Question

How many two-electron integrals are permutationally unique, and why is the storage limit N ≈ S^(1/4)?

With N real basis functions there are N⁴ two-electron integrals (μν|λσ). How many remain once permutation symmetry is used? The answer cannot simply be N⁴/8, because that is not an integer when N is odd. I would also like to see how the count turns into the rule that a conventional SCF calculation with S bytes of storage is limited to about S^(1/4) basis functions, a rule from which the 8 has disappeared. My test case is methane in cc-pVTZ, with N = 86, and I have 1 TB for the integrals.

Answer

The number of permutationally unique integrals is N(N + 1)(N² + N + 2)/8, whose leading term is N⁴/8. At 8 bytes per integral, the 8 of the word length cancels the 8 of the symmetry. The list then takes about N⁴ bytes, and inverting this gives N ≈ S^(1/4). The derivation below gives the count in two independent ways and puts bounds on the error of the fourth-root rule.

1. Premises and notation

(i) The basis consists of N real functions χ_1, …, χ_N, for which the integrals below converge absolutely. In atomic units and chemists' notation,

(μν|λσ) = ∫∫ χ_μ(r₁) χ_ν(r₁) (1/r₁₂) χ_λ(r₂) χ_σ(r₂) d³r₁ d³r₂,   (1)

where r₁₂ = |r₁ − r₂| and each index runs from 1 to N. The left pair of indices belongs to electron 1 and the right pair to electron 2.

(ii) Two index quadruples belong to the same class when one is turned into the other by a rearrangement of the four positions that preserves (1) for every real basis. A "permutationally unique integral" is one representative of a class. We make no use of point-group symmetry, and we discard no integral for being small.

(iii) "Conventional SCF" means that one value for each class is computed before the iterations start, kept in storage, and read back in every iteration.

(iv) Each value occupies 8 bytes, with no compression. S is the number of bytes reserved for this list, and any other arrays are held elsewhere. Since S is a count, its fourth root is a pure number. The prefixes are decimal: 1 MB = 10⁶ bytes and 1 TB = 10¹² bytes.

The reason one list can serve all iterations is visible in the closed-shell Fock matrix,

F_μν = h_μν + Σ_λσ D_λσ [(μν|λσ) − ½ (μλ|νσ)].   (2)

Here h is the one-electron matrix, and D_λσ = 2 Σ_i C_λi C_σi is the density matrix built from the real coefficients C of the occupied orbitals i. The iterations change D. The integrals (1) depend on the basis functions and not on D, so at a fixed geometry they stay the same throughout.

2. The eightfold symmetry

Three operations leave (1) unchanged.

First, χ_μ(r₁) and χ_ν(r₁) are numbers multiplied together, and by premise (i) neither carries a complex conjugate. They can be exchanged, so (μν|λσ) = (νμ|λσ).

Second, the same argument at r₂ gives (μν|λσ) = (μν|σλ).

Third, we may rename the integration variables, r₁ ↔ r₂. The kernel 1/r₁₂ is unchanged, and absolute convergence allows the order of integration to be reversed by Fubini's theorem. Hence (μν|λσ) = (λσ|μν).

We can thus choose the order within the left pair, the order within the right pair, and the order of the two pairs. That makes 2 × 2 × 2 = 8 arrangements:

(μν|λσ) = (νμ|λσ) = (μν|σλ) = (νμ|σλ)
= (λσ|μν) = (σλ|μν) = (λσ|νμ) = (σλ|νμ).   (3)

These are the rearrangements that keep partners together. Two of them performed in succession again keep partners together, so they form a group of order 8.

Four positions have 4! = 24 permutations, and we must check that none of the other 16 is a symmetry. Each of them separates partners, so it turns (11|22) into an integral with one 1 and one 2 in each pair, which by (3) equals (12|12). Now take χ_1 and χ_2 to be nonzero in two regions that do not overlap. Then (11|22) is positive, being the repulsion of two non-negative densities. But (12|12) is zero, because the product χ_1χ_2 vanishes everywhere. One counterexample is enough under premise (ii), so (3) is the complete list.

3. Counting the classes

We need one elementary result: the number of unordered pairs that can be drawn from n objects, with repetition allowed. Write each pair with the larger label k first. The second label then has k possible values, so the number of pairs is

1 + 2 + … + n = n(n + 1)/2.   (4)

The first two symmetries say that the order within an index pair does not matter. Applying (4) to the N basis functions, the number of distinct index pairs is

M = N(N + 1)/2.   (5)

The third symmetry says that the order of the two pairs does not matter either. A class is therefore an unordered pair of index pairs, with repetition allowed, and each such object defines one class. Applying (4) again, now to the M index pairs, gives the number of classes:

U = M(M + 1)/2.   (6)

From (5), M + 1 = (N² + N + 2)/2. Substituting into (6),

U = ½ × [N(N + 1)/2] × [(N² + N + 2)/2]
= N(N + 1)(N² + N + 2)/8
= (N⁴ + 2N³ + 3N² + 2N)/8.   (7)

For N = 2 this gives U = 6, and the six representatives are (11|11), (21|11), (21|21), (22|11), (22|21) and (22|22).

Dividing (7) by its leading term gives

U/(N⁴/8) = 1 + 2/N + 3/N² + 2/N³.   (8)

So N⁴/8 underestimates the count for every N, and the relative excess of U over it tends to zero as 2/N.

4. An independent count

Burnside's lemma states that when a finite group acts on a finite set, the number of classes equals the average, over the group elements, of the number of members each element leaves fixed. Our set consists of the N⁴ quadruples, and our group is (3). A rearrangement fixes a quadruple when the indices agree position by position before and after it. Starting from (μν|λσ):

• (μν|λσ) imposes no condition and fixes N⁴ quadruples.
• (νμ|λσ) requires μ = ν and fixes N³.
• (μν|σλ) requires λ = σ and fixes N³.
• (νμ|σλ) requires μ = ν and λ = σ, and fixes N².
• (λσ|μν) requires μ = λ and ν = σ, and fixes N².
• (σλ|νμ) requires μ = σ and ν = λ, and fixes N².
• (σλ|μν) requires all four indices to be equal and fixes N.
• (λσ|νμ) also requires all four to be equal and fixes N.

The sum is N⁴ + 2N³ + 3N² + 2N, and division by 8 reproduces (7). The term N⁴/8 is the contribution of the identity.

5. Why plain division by 8 falls short

Division by 8 would be right if every class contained eight different quadruples. When the two indices within a pair coincide, or the two pairs are the same, some of the arrangements in (3) are the same quadruple, and the class is smaller. Let Q = N(N − 1)/2 be the number of index pairs with two different members, so that M = N + Q and N + 2Q = N². The classes are of five kinds:

• (μμ|μμ): N classes of size 1.
• (μμ|λλ) with μ > λ: Q classes of size 2.
• (μν|μν) with μ > ν: Q classes of size 4.
• (μν|λλ) with μ > ν and any λ: NQ classes of size 4.
• (μν|λσ) with μ > ν, λ > σ and the two pairs different: Q(Q − 1)/2 classes of size 8.

Weighting each kind by its size recovers all the quadruples:

N + 2Q + 4Q + 4NQ + 4Q(Q − 1) = N² + 4NQ + 4Q² = (N + 2Q)² = N⁴.

In N⁴/8, a class of size g is counted as g/8 when it should be counted as 1. Adding up the deficits 1 − g/8 gives

7N/8 + 3Q/4 + Q/2 + NQ/2 = (2N³ + 3N² + 2N)/8,

which is the difference between (7) and N⁴/8.

6. The list needs no index labels

Premise (iv) allots space to the values and none to their indices, so we must show that the position in the list identifies the integral. Order each pair so that μ ≥ ν and λ ≥ σ, and define

p = μ(μ − 1)/2 + ν,   q = λ(λ − 1)/2 + σ.   (9)

At fixed μ, as ν runs from 1 to μ, p runs from μ(μ − 1)/2 + 1 to μ(μ + 1)/2. The block for μ + 1 starts at the next integer. Thus p takes each value from 1 to M once, and the same holds for q. Now exchange the pairs if necessary so that p ≥ q, and define the address

t = p(p − 1)/2 + q.   (10)

By the same block argument, t takes each value from 1 to U once. Any integral required in (2) can be found by ordering its indices and evaluating (9) and (10). An array of U values, with no gaps and no labels, is therefore sufficient to build the Fock matrix.

7. The storage limit

By premises (iii) and (iv), the list occupies B = 8U bytes. Write u = N² + N, so that (7) reads 8U = u(u + 2) = (u + 1)² − 1. Then

B(N) = N⁴ + 2N³ + 3N² + 2N = (N² + N + 1)² − 1.   (11)

The list fits when B(N) ≤ S. Adding 1 and taking the positive square root turns this into N² + N + 1 ≤ √(S + 1). Completing the square gives

(N + ½)² ≤ √(S + 1) − ¾.

Since B increases with N for positive N, the largest basis that fits is

N_max = floor(x),   x = √[√(S + 1) − ¾] − ½,   (12)

where floor(x) is the largest integer not exceeding x, and x is the positive solution of B(x) = S.

To compare this with the fourth-root rule, put y = S^(1/4). Take S ≥ 8, so that at least one integral fits and x ≥ 1. Expanding the fourth powers gives

(x + 1)⁴ − B(x) = 2x³ + 3x² + 2x + 1,
B(x) − (x + ½)⁴ = (3/2)x(x + 1) − 1/16.

Both right-hand sides are positive for x ≥ 1. Because B(x) = y⁴, it follows that x + ½ < y < x + 1. Rounding x down lowers it by less than 1, so

S^(1/4) − 2 < N_max < S^(1/4) − ½.   (13)

The rule N ≈ S^(1/4) thus overestimates the limit by less than two basis functions, however large S is.

For large y we can also expand (12). The binomial series gives √(y⁴ + 1) = y² + O(y⁻²), and a second application to the outer root gives

x = y − ½ − 3/(8y) + O(y⁻³).   (14)

Two consequences follow. By (11), B(2N)/B(N) tends to 16 for large N, so doubling the basis takes about sixteen times the storage. Also, if each value occupies b bytes, the condition bU ≤ S is the same as 8U ≤ 8S/b. Equations (12) to (14) then hold with S replaced by 8S/b, and the rule becomes N ≈ (8S/b)^(1/4). The missing 8 you asked about is the factor 8/b, which equals 1 for b = 8.

The count (7) rests on premises (i) and (ii). The limit (12) rests on all four premises.

8. Methane in cc-pVTZ

With N = 86 there are N⁴ = 5.47 × 10⁷ index quadruples. Equations (5) and (6) give

M = 3741 index pairs,
U = 7.00 × 10⁶ unique integrals.

Of these classes, 86 have size 1, 3655 have size 2, 317985 have size 4 and 6.68 × 10⁶ have size 8. The leading term N⁴/8 is 6.84 × 10⁶. The count U exceeds it by 2.37 %, of which the 2/N term in (8) supplies 2.33 percentage points. Permutation symmetry shortens the list by a factor of 7.82.

At 8 bytes per value, the list occupies

B = 5.60 × 10⁷ bytes = 56.0 MB,

compared with 438 MB for the array of all N⁴ values. Applying the fourth-root rule to this size gives B^(1/4) = 86.50, about half a unit above N, as (14) predicts.

For your S = 1 TB, the rule gives S^(1/4) = 1000. Equation (12) gives x = 999.4996, so

N_max = 999.

Equation (11) confirms this: 999 functions need 0.9980 TB, which fits, while 1000 functions need 1.0020 TB, which does not. Your storage is 1.79 × 10⁴ times the size of the methane list, yet it admits a basis just 11.6 times as large. With 86 functions per molecule, it holds the integrals of a cluster of at most 11 methane molecules.

The storage S is varied in the plot, at a fixed 8 bytes per value, and the exact limit (12) is compared with the rule S^(1/4) on logarithmic axes. For small S the limit is a staircase visibly below the rule, but by (13) the gap stays under two basis functions, so the curves merge on this scale as S grows. The vertical lines mark the methane list, 56.0 MB for N = 86, and your 1 TB, for which N_max = 999.

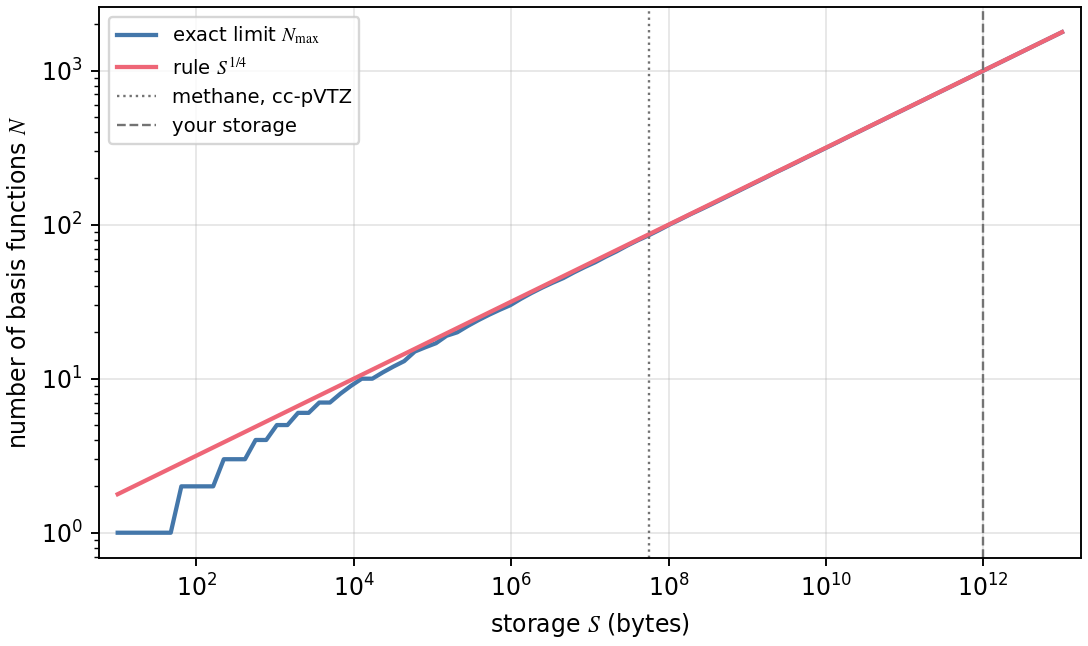

